# Silica-limited blowdown of a recirculating scrubber: comments in the margin

A recirculating scrubber that hydrolyses a silicon-bearing exhaust gas collects dissolved silica in its sump. The blowdown, the liquid drawn off to drain, carries that silica away. Under the premises of comment 1, steady operation is free of silica scale if and only if

$$B\;\ge\;B_{\min}=\frac{R}{S_0\,(1+K_1/h)}. \tag{1}$$

Here $B$ is the volume flow of blowdown and $R$ the molar rate at which hydrolysis supplies dissolved silicon. $S_0$ is the concentration of neutral $\mathrm{Si(OH)_4}$ in equilibrium with amorphous silica, $K_1$ is the first acid constant of $\mathrm{Si(OH)_4}$, and $h$ is the hydrogen-ion concentration in the sump. Comments 2 to 5 derive the inequality, comments 6 to 11 draw its consequences, and comment 12 evaluates it for a warm sump.

### 1. Beside "under the premises": which ones?

**The liquid.** Sump, pipes and wetted packing form one well-mixed volume $V$ at a uniform temperature $T$. Both are constant in time. The density of the liquid is independent of composition and temperature.

**The source.** The absorbed gas is silicon tetrafluoride, and it hydrolyses completely:

$$\mathrm{SiF_4+4\,H_2O\rightarrow Si(OH)_4+4\,HF}.$$

The constant rate $R>0$ counts the silicon absorbed by the liquid, in moles per unit time.

**The streams.** Make-up water, including the water of the dosing solution, enters at the volume flow $M$ and contains no silicon. Evaporation removes water and no solute. Droplets that leave with the gas have the composition of the sump and are counted in $B$.

**The species.** Dissolved silicon consists of $\mathrm{Si(OH)_4}$ and $\mathrm{SiO(OH)_3^-}$, in acid–base equilibrium with each other. Fluoride complexes, more highly charged silicates and silicate oligomers are left out of the model. Dissolved fluorine is taken to be $\mathrm{F^-}$.

**The activities.** The solution is ideal and dilute. Water has unit activity, and a solute has the activity $c/c^\circ$, where $c$ is its concentration and $c^\circ=1$ mol/L. We write $K_1$ with the unit of concentration, so that $\mathrm{pH}=-\log_{10}(h/c^\circ)$ and $\mathrm pK_1=-\log_{10}(K_1/c^\circ)$.

**The control.** Sodium hydroxide is dosed so as to hold $h$ at a set value, measured at the temperature of the sump.

**The solid.** Amorphous silica is the one solid admitted. The walls are initially clean and offer no nucleation barrier: silica deposits at a positive rate whenever deposition lowers the Gibbs energy, and does not deposit otherwise. "Scale-free" means that this rate is zero.

### 2. Beside the balance: where did recirculation and evaporation go?

Let $C$ be the total concentration of dissolved silicon and $D$ the molar rate of deposition. The liquid holds the amount $VC$. A pump that circulates the volume flow $L$ takes $LC$ out of the sump and returns $LC$ to it, so the two terms cancel. The make-up brings no silicon and the vapour removes none. What remains is

$$V\frac{dC}{dt}=R-BC-D. \tag{2}$$

Evaporation enters a different balance. Let $E$ be the net volume lost per unit time by evaporation, with any volume change due to the reactions counted in it. Constant $V$ then requires $M=B+E$. Evaporation therefore fixes how much make-up a given blowdown needs, while the silicon balance contains neither $M$ nor $E$.

In a steady state without deposition, the left side of (2) and $D$ both vanish, and

$$C=\frac{R}{B}. \tag{3}$$

The volume $V$ has dropped out as well, because it multiplies a time derivative.

### 3. Beside $S_0$: the solubility of what?

Write $n$ for the concentration of neutral $\mathrm{Si(OH)_4}$. The solid dissolves according to

$$\mathrm{SiO_2(am)+2\,H_2O\rightleftharpoons Si(OH)_4}.$$

The solid and the water have unit activity, and the chemical potential of the solute is $\mu^\circ+R_gT\ln(n/c^\circ)$, with $R_g$ the gas constant. The Gibbs energy of dissolution per mole is therefore $\Delta G^\circ+R_gT\ln(n/c^\circ)$. By the definition of $S_0$ it vanishes at $n=S_0$, which gives $\Delta G^\circ=-R_gT\ln(S_0/c^\circ)$. Deposition is the reverse reaction, and its Gibbs energy per mole is

$$\Delta G_{\rm dep}=-R_gT\ln\Omega,\qquad \Omega=\frac{n}{S_0}. \tag{4}$$

Deposition lowers the Gibbs energy when the saturation ratio $\Omega$ exceeds 1. By the premise on the solid, scale-free operation is thus equivalent to $n\le S_0$. No hydrogen ion appears in the dissolution reaction, so $S_0$ is independent of pH.

The anion can deposit too, by $\mathrm{SiO(OH)_3^-+H^+\rightarrow SiO_2(am)+2\,H_2O}$. At acid–base equilibrium the chemical potentials of the anion and the hydrogen ion add up to that of $\mathrm{Si(OH)_4}$. This route has the same Gibbs energy (4) and adds no second condition.

### 4. Beside $1+K_1/h$: why a sum?

The balance (3) concerns all dissolved silicon, whereas the criterion (4) concerns the neutral molecule. The acid equilibrium connects the two. With $a$ the concentration of the anion,

$$\mathrm{Si(OH)_4\rightleftharpoons SiO(OH)_3^-+H^+},\qquad K_1=\frac{h\,a}{n}.$$

Hence $a=nK_1/h$. Each species contains one silicon atom, so

$$C=n+a=\varphi\,n,\qquad \varphi=1+\frac{K_1}{h}. \tag{5}$$

The fraction of the dissolved silicon that is ionised is

$$f=\frac aC=\frac{K_1}{K_1+h}=1-\frac1\varphi. \tag{6}$$

Putting $n=S_0$ in (5) gives the total concentration at saturation,

$$C_{\rm sat}=S_0\left(1+\frac{K_1}{h}\right). \tag{7}$$

The first term is the neutral molecule, whose concentration is fixed by the solid. The second is the anion in equilibrium with it. Since $C$ and $C_{\rm sat}$ contain the same factor $\varphi$, the saturation ratio can also be written $\Omega=C/C_{\rm sat}$.

### 5. Beside the inequality: necessary, sufficient, or both?

Suppose first that the steady state is scale-free. Then (3) holds and $\Omega\le1$, so that

$$\Omega=\frac{R}{B\,S_0\,(1+K_1/h)}\le1.$$

Multiplication by the positive number $B$ gives $B\ge R/C_{\rm sat}$, which is (1). The condition is necessary.

Suppose next that $B\ge B_{\min}$, and assume that a steady state with $D>0$ exists. Deposition requires $C>C_{\rm sat}$, and then $BC>B_{\min}C_{\rm sat}=R$. The steady form of (2) gives $D=R-BC<0$, which contradicts the assumption. The condition is sufficient.

In the scale-free steady state the result takes the compact form

$$\Omega=\frac{B_{\min}}{B}. \tag{8}$$

To hold the sump at a chosen saturation ratio below 1, divide $B_{\min}$ by that ratio. At $B=B_{\min}$ the liquid is saturated, and the drain carries off the whole supply $R$ at the concentration $C_{\rm sat}$.

### 6. Beside "steady": can the sump overshoot on the way?

As long as nothing deposits, (2) is linear with constant coefficients. For the initial concentration $C_0$ its solution is

$$C(t)=C_0\,e^{-Bt/V}+\frac RB\left(1-e^{-Bt/V}\right). \tag{9}$$

This is a weighted mean of $C_0$ and $R/B$, with non-negative weights that add up to 1. If $C_0\le C_{\rm sat}$ and $B\ge B_{\min}$, both values are at or below $C_{\rm sat}$, and so is their mean. The sump then stays scale-free throughout the approach to the steady state.

If $B<B_{\min}$, a sump filled with silica-free water reaches saturation after a finite time $t_s$. Set $C_0=0$ and $C=C_{\rm sat}=R/B_{\min}$ in (9). This gives $1-e^{-Bt_s/V}=B/B_{\min}$, or

$$t_s=-\frac VB\,\ln\!\left(1-\frac{B}{B_{\min}}\right). \tag{10}$$

For $B\to0$ the time tends to $VC_{\rm sat}/R$, the time the source needs to saturate a closed tank. It diverges as $B$ approaches $B_{\min}$ from below. A larger sump delays the onset of scale in proportion to $V$ and leaves the threshold (1) unchanged.

### 7. Beside the threshold: how much scale forms below it?

The amount of scale depends on a rate law, which (1) did not need. Take the linear law $D=\kappa\,(n-S_0)$ for $n>S_0$, where the constant $\kappa$ is a rate coefficient times the wetted area and has the unit of a volume flow. With (5), the steady balance reads

$$R=B\varphi\,n+\kappa\,(n-S_0),\qquad\text{so}\qquad n=\frac{R+\kappa S_0}{B\varphi+\kappa}.$$

Subtracting $S_0$ gives $n-S_0=(R-B\varphi S_0)/(B\varphi+\kappa)$. Since $B\varphi S_0=RB/B_{\min}$, the deposited fraction of the supply is

$$\frac DR=\frac{\kappa}{\kappa+B\varphi}\left(1-\frac{B}{B_{\min}}\right),\qquad B<B_{\min}. \tag{11}$$

The rate vanishes at $B_{\min}$ for every $\kappa$. The first factor is at most 1, so the deposited fraction cannot exceed the fractional shortfall of blowdown, $1-B/B_{\min}$. It tends to that value as $\kappa\to\infty$.

### 8. Beside $h$: what does a higher pH save, and what does it cost?

By (6), the threshold can be written $B_{\min}=(R/S_0)(1-f)$. For $h\gg K_1$ it approaches $R/S_0$, and at $\mathrm{pH}=\mathrm pK_1$ it is half of that. Because $K_1/h=10^{\,\mathrm{pH}-\mathrm pK_1}$, the derivative of $\varphi$ with respect to pH is $(K_1/h)\ln10$. Dividing by $\varphi$ gives

$$\left(\frac{\partial\ln B_{\min}}{\partial\,\mathrm{pH}}\right)_T=-f\,\ln10. \tag{12}$$

The relative saving per unit of pH is thus proportional to the fraction already ionised.

The cost follows from electroneutrality. Let $Q$ be the molar feed of sodium hydroxide, and let the streams bring no other acid, base or salt. The steady balances of sodium and fluorine have the same form as (3), so $[\mathrm{Na^+}]=Q/B$ and $[\mathrm{F^-}]=4R/B$. With the ion product of water $K_w=h\,[\mathrm{OH^-}]$, the charge balance is

$$\frac QB+h=\frac{4R}{B}+a+\frac{K_w}{h}.$$

Define the excess of hydroxide $w=K_w/h-h$. In the scale-free state $a=fR/B$, and multiplication by $B$ gives

$$Q=4R+fR+Bw. \tag{13}$$

The three terms neutralise the hydrofluoric acid, ionise the silicic acid and replace the free hydroxide lost to the drain. As $h$ rises from zero to infinity, the right side falls strictly from $+\infty$ to $-\infty$. For given $R$ and $B$, each feed $Q$ therefore corresponds to one value of $h$.

At the threshold, $fR=R-B_{\min}S_0$, and (13) becomes

$$Q=5R-B_{\min}\,(S_0-w). \tag{14}$$

Apart from the term in $w$, every mole of silicon that no longer leaves as the neutral molecule must leave as the anion, at the price of one more mole of base.

### 9. Beside "warm": which quantities move with temperature?

Both $S_0/c^\circ$ and $K_1/c^\circ$ are equilibrium constants. Let $\Delta H_s$ and $\Delta H_1$ be the standard enthalpies of dissolution and of ionisation, taken as independent of temperature. At constant pressure the van 't Hoff equation gives $d\ln S_0/dT=\Delta H_s/(R_gT^2)$. Integration from a reference temperature $T_0$ yields

$$S_0(T)=S_0(T_0)\exp\!\left[\frac{\Delta H_s}{R_g}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{15}$$

The same form holds for $K_1$ with $\Delta H_1$, and for $K_w$ with a constant enthalpy $\Delta H_w$.

At fixed $h$ we have $\partial\ln\varphi/\partial T=f\,d\ln K_1/dT$. Differentiating the logarithm of (1) then gives

$$\left(\frac{\partial\ln B_{\min}}{\partial T}\right)_h=-\frac{\Delta H_s+f\,\Delta H_1}{R_gT^2}. \tag{16}$$

The numerator is the enthalpy of dissolving one mole of silica and ionising the fraction $f$ of it. If both enthalpies are positive, a warmer sump at the same pH needs less blowdown.

### 10. Beside "scale-free": does that cover the liquid after it cools?

Inequality (1) refers to the temperature of the sump. Follow a closed sample of blowdown as it cools to $T'$, and mark its new properties with primes. The acid–base equilibria readjust, and the saturation ratio is evaluated before any solid forms.

The sample receives no further base, so its pH is free to change. Its sodium, fluoride and total silicon are conserved. By the charge balance, $a+w=[\mathrm{Na^+}]-[\mathrm{F^-}]$ is conserved too, and $h'$ is the root of

$$\frac{C\,K_1'}{K_1'+h'}+\frac{K_w'}{h'}-h'=fC+w. \tag{17}$$

The left side falls strictly from $+\infty$ to $-\infty$ as $h'$ rises, so there is one root. From $a'+w'=a+w$ and $n'+a'=n+a$ it follows that

$$n'=n-w+w'. \tag{18}$$

The neutral concentration changes by the same amount as the excess of hydroxide. For a sump run at $B_{\min}$ we have $n=S_0$. If the cooled sample is alkaline, so that $w'\ge0$, then

$$\Omega'=\frac{S_0-w+w'}{S_0'}\;\ge\;\frac{S_0-w}{S_0'}. \tag{19}$$

Such a sample is supersaturated whenever the fall in neutral solubility, $S_0-S_0'$, exceeds $w$.

### 11. Beside two of the premises: what do they contribute?

**Silica-free make-up.** Let the make-up instead contain dissolved silicon at the concentration $C_m$. The supply becomes $R+(B+E)C_m$, and the scale-free condition is $R+(B+E)C_m\le BC_{\rm sat}$. Collecting the terms in $B$ gives, for $C_m<C_{\rm sat}$,

$$B\ge\frac{R+E\,C_m}{C_{\rm sat}-C_m}. \tag{20}$$

Evaporation now appears, because the water that replaces it brings silicon. For $C_m=0$ we recover (1).

**Two silicon species.** Let further dissolved species hold silicon at a total concentration $X\ge0$, with $h$, $K_1$ and $S_0$ unchanged. Equation (5) becomes $C=\varphi n+X$, and $n\le S_0$ becomes $R/B\le C_{\rm sat}+X$. Any $B$ that satisfies (1) satisfies this condition as well. Leaving out fluoride complexes and higher silicates is therefore needed for the necessity of (1), while its sufficiency against amorphous silica holds with them included.

### 12. A numerical illustration: a sump at 50 °C

Take a sump at $T$ = 323.15 K, held at pH 9.0, with a silicon supply $R$ = 3.0 × 10⁻⁵ mol/s. The solution is a model whose constants are the following assumed round values, referred to $T_0$ = 298.15 K. All results below belong to this model. Concentrations are in mol/m³, which is the same as mmol/L.

| Equilibrium | Assumed value at $T_0$ | Assumed enthalpy (kJ/mol) | Value at $T$, from (15) |
|---|---|---|---|
| Dissolution, $S_0$ (mol/m³) | 2.0 | 15 | 3.19 |
| Ionisation, $\mathrm pK_1$ | 9.8 | 25 | 9.46 |
| Water, $-\log_{10}[K_w/(c^\circ)^2]$ | 14.0 | 55 | 13.25 |

**The threshold.** In the sump $K_1/h$ = 0.346, so the ionised fraction is $f$ = 0.257. Equation (7) gives $C_{\rm sat}$ = 4.30 mol/m³, and (1) gives

**$B_{\min}$ = 6.98 cm³/s.**

The neutral molecule alone would require $R/S_0$ = 9.39 cm³/s. The excess of hydroxide is $w$ = 0.0556 mol/m³, and by (13) holding the pH at the threshold takes $Q/R$ = 4.27 moles of base per mole of silicon.

**The share of the warmth.** At $T_0$ and the same pH, the threshold would be 12.9 cm³/s. Warming multiplies it by 0.626 through $S_0$ and by 0.861 through $\varphi$, or by 0.539 in all. The higher neutral solubility makes the larger contribution.

The threshold $B_{\min}$ of (1) is plotted against pH for the model sump at $T$ = 323.15 K and at $T_0$ = 298.15 K, with $R$ = 3.0 × 10⁻⁵ mol/s held fixed; steady operation is scale-free on and above the curve for its temperature. At low pH each curve levels off at its own $R/S_0$, and it falls to half of that at $\mathrm{pH}=\mathrm pK_1$, which is 9.46 in the warm sump and 9.8 at $T_0$. The warm sump needs less blowdown over the whole range.

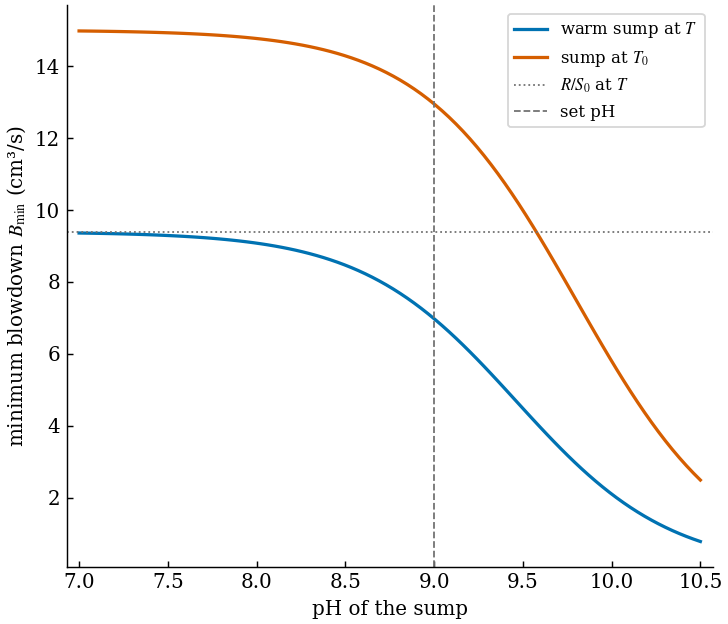

**A shortfall.** Let the blowdown be set to 5 cm³/s, which is below the threshold, with a liquid volume of 0.1 m³. Starting from silica-free water, the sump saturates after 7.00 hours, by (10). With an assumed $\kappa$ = 20 cm³/s, equation (11) puts the steady deposit at 21.2 % of the silicon supply. Its upper bound for fast deposition is 28.4 %.

**The cooled drain.** Return to $B=B_{\min}$ and let a closed sample of the blowdown cool to $T_0$. The root of (17) lies at pH 9.36, above the pH of the sump. Equation (19) gives $\Omega'$ = 1.58, against the lower bound 1.57. The blowdown that just keeps the warm model sump free of scale is supersaturated once it has cooled.